PRESSURE OF ENTRAPPED ELECTROLYTE IN A HEATED DEPOSIT

Result to derive

A spherical cavity in a large metal body is completely filled with liquid. The temperature rises uniformly by ΔT. The liquid pressure rises by

Δp = (α_L − 3α_M) ΔT / [β_L + 3/(4G)].

If the metal around the cavity carries no shear stress before heating, yielding starts at the cavity wall when Δp = 2σ_Y/3.

Symbols and conventions

a: cavity radius at the start. r: distance from the cavity centre.
V₀, V: cavity volume at the start and after heating.
T₀: temperature at which the liquid just fills the cavity at pressure p₀.
ΔT = T − T₀. Δp = p − p₀, with p the liquid pressure at T.
α_L: volumetric expansion coefficient of the liquid at constant pressure.
β_L: isothermal compressibility of the liquid.
α_M: linear expansion coefficient of the metal.
λ, G: Lamé constants of the metal; G is the shear modulus.
K = λ + 2G/3: bulk modulus of the metal.
σ_Y: yield strength of the metal in uniaxial tension at the temperature considered.

Tensile stress and outward displacement are positive. Stresses σ_r and σ_θ are changes from the starting state.

Premises

P1. The metal is homogeneous, isotropic and linearly elastic up to yield. Its strains are small, so terms of second order in them are dropped.
P2. The cavity is sealed. The mass and composition of the liquid are fixed, and the liquid stays a single phase. No gas is present or formed.
P3. Start and end states are in equilibrium, each at one uniform temperature.
P4. At T₀ the liquid and the outer surface of the metal are both at pressure p₀, and the metal is under that hydrostatic pressure alone. The outer pressure stays at p₀.
P5. α_L, β_L, α_M, λ and G are constant over the range used.
P6. Interface tension and gravity are left out.

The plan: find the volume the cavity offers at given ΔT and Δp, find the volume the liquid needs, and equate them.

Thermal part of the cavity growth

Stress in a heated elastic body depends on the strain in excess of the free thermal strain α_M ΔT. Try the displacement

u_T = α_M ΔT r.

Its radial strain du_T/dr and its hoop strain u_T/r both equal α_M ΔT. The excess strain is zero everywhere, so the added stress is zero. Equilibrium holds, and no added traction is needed at the cavity wall or at the outer surface.

The cavity radius therefore grows by the fraction α_M ΔT, as if the cavity were filled with metal. The problem is linear, so the effect of Δp can be calculated separately and added.

Elastic part: displacement around the cavity

Let the body first be a sphere of outer radius b, concentric with the cavity. By symmetry the displacement caused by Δp is radial, u(r). The strains are

ε_r = du/dr, ε_θ = u/r (twice).

Write e = ε_r + 2ε_θ for the volume strain. Hooke's law gives

σ_r = λe + 2G du/dr,
σ_θ = λe + 2G u/r.

Radial force balance on a shell element reads

dσ_r/dr + 2(σ_r − σ_θ)/r = 0.

Insert the stresses:

λ de/dr + 2G [d²u/dr² + (2/r) du/dr − 2u/r²] = 0.

The bracket is the derivative of du/dr + 2u/r, which is de/dr. Hence

(λ + 2G) de/dr = 0.

Since λ + 2G = K + 4G/3 is positive, e is constant. Call it 3η. Then

(1/r²) d(r²u)/dr = 3η,
r²u = ηr³ + B,
u = ηr + B/r².

The radial stress follows from du/dr = η − 2B/r³ and e = 3η:

σ_r = 3ηK − 4GB/r³.

Boundary conditions and the large-body limit

The outer pressure does not change, so σ_r(b) = 0. The liquid pushes on the wall with the added pressure Δp, so σ_r(a) = −Δp. With f = a³/b³ these conditions are

3ηK = 4GB/b³,
3ηK − 4GB/a³ = −Δp.

Put the first into the second:

(4GB/a³)(1 − f) = Δp.

Therefore

B = Δp a³ / [4G(1 − f)],
η = (Δp/K) f / [3(1 − f)].

The relative growth of the cavity radius is η + B/a³. To first order, the relative growth of its volume is three times this:

(ΔV/V₀)_elastic = Δp [3/(4G) + f/K] / (1 − f).

A large body means b/a → ∞, hence f → 0. Then η = 0 and

u = Δp a³/(4G r²),
(ΔV/V₀)_elastic = 3Δp/(4G).

The bulk modulus has dropped out. With η = 0 the volume strain e of the metal is zero at every point: the metal is sheared but not compressed.

Energy check of the factor 3/(4G)

In the large body

σ_r = −Δp a³/r³,
σ_θ = +Δp a³/(2r³).

Because e = 0, each normal strain is its stress divided by 2G. The elastic energy density due to Δp is

w = (σ_r² + 2σ_θ²)/(4G) = 3Δp² a⁶/(8G r⁶).

Integrate over the metal:

∫ₐ^∞ w 4πr² dr = (4πa³/3) · 3Δp²/(8G) = V₀ · 3Δp²/(8G).

An added wall pressure raised slowly from 0 to Δp does the work ½ Δp ΔV. With ΔV = V₀ · 3Δp/(4G) this is V₀ · 3Δp²/(8G). The two energies agree.

Volume offered by the cavity

Add the thermal and elastic fractional growths of the cavity radius:

ε_a = α_M ΔT + Δp/(4G).

The cavity stays spherical, so V/V₀ = (1 + ε_a)³ and

ln(V/V₀) = 3 ln(1 + ε_a) = 3ε_a to first order.

Hence

ln(V/V₀) = 3α_M ΔT + 3Δp/(4G).   (cavity)

The factor 3 before α_M converts a linear coefficient to a volumetric one. α_L is volumetric already and takes no such factor.

Volume needed by the liquid

For a fixed mass of liquid the volume is a function of T and p. The definitions

α_L = (1/V)(∂V/∂T)_p,
β_L = −(1/V)(∂V/∂p)_T

give

d ln V = α_L dT − β_L dp.

With constant coefficients this integrates from (T₀, p₀) to (T, p):

ln(V/V₀) = α_L ΔT − β_L Δp.   (liquid)

The logarithm makes this step valid without assuming that the free expansion of the liquid is small. Small strain is needed for the metal.

The pressure

The liquid fills the cavity at the start and at the end, so the two logarithms are equal:

α_L ΔT − β_L Δp = 3α_M ΔT + 3Δp/(4G).

Collect the terms in Δp:

Δp [β_L + 3/(4G)] = (α_L − 3α_M) ΔT,

Δp = (α_L − 3α_M) ΔT / [β_L + 3/(4G)].

Consequences:

– The radius a is absent. Under the premises, small and large cavities reach the same pressure.
– On heating, the pressure rises if α_L > 3α_M.
– The liquid and the wall act as two compliances that add. The wall takes up the fraction [3/(4G)] / [β_L + 3/(4G)] of the misfit volume.
– A rigid wall, G → ∞, gives Δp = (α_L − 3α_M) ΔT/β_L. For α_L > 3α_M and ΔT > 0 this is an upper limit, since a finite G enlarges the denominator.
– For a body of finite outer radius b, the wall term 3/(4G) is replaced by [3/(4G) + f/K]/(1 − f). This is larger than 3/(4G), so for α_L > 3α_M and ΔT > 0 the pressure rise Δp is smaller than in the large body.

First yield

In the large body the principal stress changes are σ_r, σ_θ, σ_θ. The starting pressure p₀ adds −p₀ to all three and leaves their differences unchanged. The difference is

σ_θ − σ_r = (3/2) Δp a³/r³.

The Tresca criterion compares the largest difference of principal stresses with σ_Y. Here that is |σ_θ − σ_r|.

The von Mises criterion compares the equivalent stress

σ_eq = {½[(σ_r − σ_θ)² + (σ_θ − σ_θ)² + (σ_θ − σ_r)²]}^(1/2)

with σ_Y. Two brackets are equal and one is zero, so σ_eq = |σ_θ − σ_r| again. Both criteria give the same condition.

The difference falls as 1/r³ and is largest at r = a. Yield therefore begins at the wall, when

(3/2) Δp = σ_Y, or Δp_Y = 2σ_Y/3.

Insert this in the pressure formula for α_L > 3α_M. The temperature rise at first yield is

ΔT_Y = 2σ_Y [β_L + 3/(4G)] / [3(α_L − 3α_M)].

The role of the starting state: suppose the liquid is already at an excess q over the outer pressure when heating begins, with the metal still elastic. Heating adds the same Δp, but the wall carries q + Δp. Yield then starts at q + Δp = 2σ_Y/3. The simple condition on Δp belongs to q = 0, which is premise P4.

Shear modulus of a nickel polycrystal

The formula needs one isotropic G, while a nickel crystal has three elastic constants. Take grains that are randomly oriented and small compared with the cavity.

A cubic crystal has five independent volume-conserving strains. For two of them the ratio of stress to strain is C₁₁ − C₁₂. For the three shears it is 2C₄₄, with tensor shear strain. In an isotropic solid all five ratios are 2G.

Averaging the stiffness over orientations preserves the sum of the five ratios. This gives the Voigt value:

5(2G_V) = 2(C₁₁ − C₁₂) + 6C₄₄,
G_V = (C₁₁ − C₁₂ + 3C₄₄)/5.

Averaging the compliance preserves the sum of the five inverse ratios. This gives the Reuss value:

5/(2G_R) = 2/(C₁₁ − C₁₂) + 3/(2C₄₄),
G_R = 5 / [4/(C₁₁ − C₁₂) + 3/C₄₄].

By the Voigt–Reuss bounds, the shear modulus of the random polycrystal lies between G_R and G_V. The illustration uses the mean G = (G_R + G_V)/2 and checks both bounds.

Illustration: nickel sulfamate solution in electroformed nickel

Model: a pocket of solution just fills a spherical cavity at T₀ = 323 K. The part is then heated to 423 K, so ΔT = 100 K.

Compiled values for nickel:
C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa, C₄₄ = 124.2 GPa (room temperature; Blaschke).
α_M = 13.4 ppm/K (293 K; Kaye and Laby Online).
The model holds these values constant up to the highest temperature used.

Assumed parameters:
solution: α_L = 6 × 10⁻⁴ K⁻¹, β_L = 0.4 GPa⁻¹;
deposit: σ_Y = 400 MPa, independent of temperature.

Shear modulus:
G_R = 74.5 GPa, G_V = 93.2 GPa, mean G = 83.9 GPa.

Compliances:
wall: 3/(4G) = 0.00894 GPa⁻¹;
sum: β_L + 3/(4G) = 0.409 GPa⁻¹.
The wall takes up 2.19 % of the misfit volume.

Expansion difference:
α_L − 3α_M = 5.60 × 10⁻⁴ K⁻¹.

Pressure rise:
Δp = 136.9 MPa, or 1.37 MPa per kelvin.

With G_R in place of G the result is 136.5 MPa; with G_V it is 137.2 MPa. Solving the volume balance with 3 ln(1 + ε_a) kept in full gives 136.9 MPa.

Volume account, each term as a logarithmic volume change:
free expansion of the liquid, α_L ΔT: 6 %
thermal growth of the cavity, 3α_M ΔT: 0.402 %
elastic growth of the cavity, 3Δp/(4G): 0.122 %
compression of the liquid, β_L Δp: 5.48 %
The last three terms add up to the first.

Stress changes at the wall:
σ_r = −137 MPa, σ_θ = 68.4 MPa, difference 205 MPa.

First yield:
Δp_Y = 2σ_Y/3 = 267 MPa. The calculated Δp is below this, so the wall is still elastic at 423 K and the use of the elastic formula is consistent.
ΔT_Y = 195 K, so the model wall first yields at T₀ + ΔT_Y = 518 K.

These pressures and temperatures belong to the model with the assumed solution and strength.

The plot below shows Δp against the final temperature T for the assumed β_L = 0.4 GPa⁻¹ and for one smaller and one larger value, with T₀ = 323 K, α_L = 6 × 10⁻⁴ K⁻¹, σ_Y = 400 MPa and the nickel values held fixed. The less compressible the liquid, the steeper the line and the lower the temperature at which it reaches Δp_Y. Above the horizontal line the wall has yielded, and the elastic formula no longer applies.

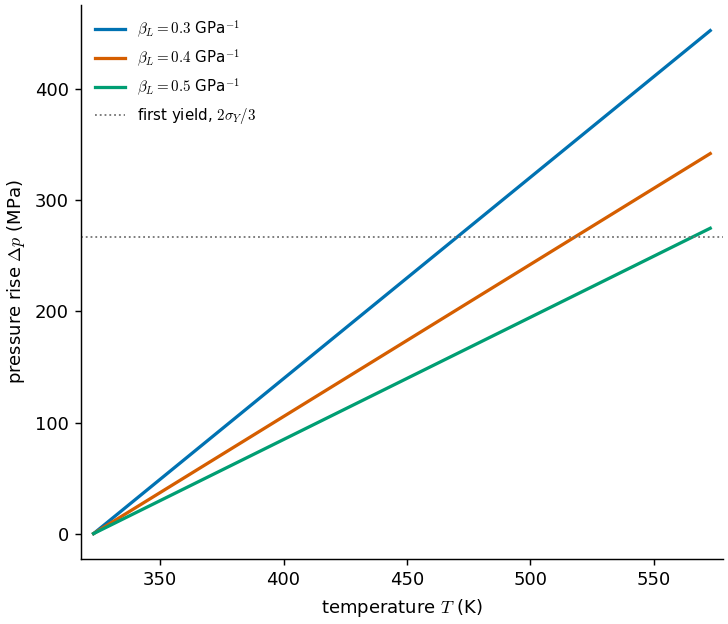

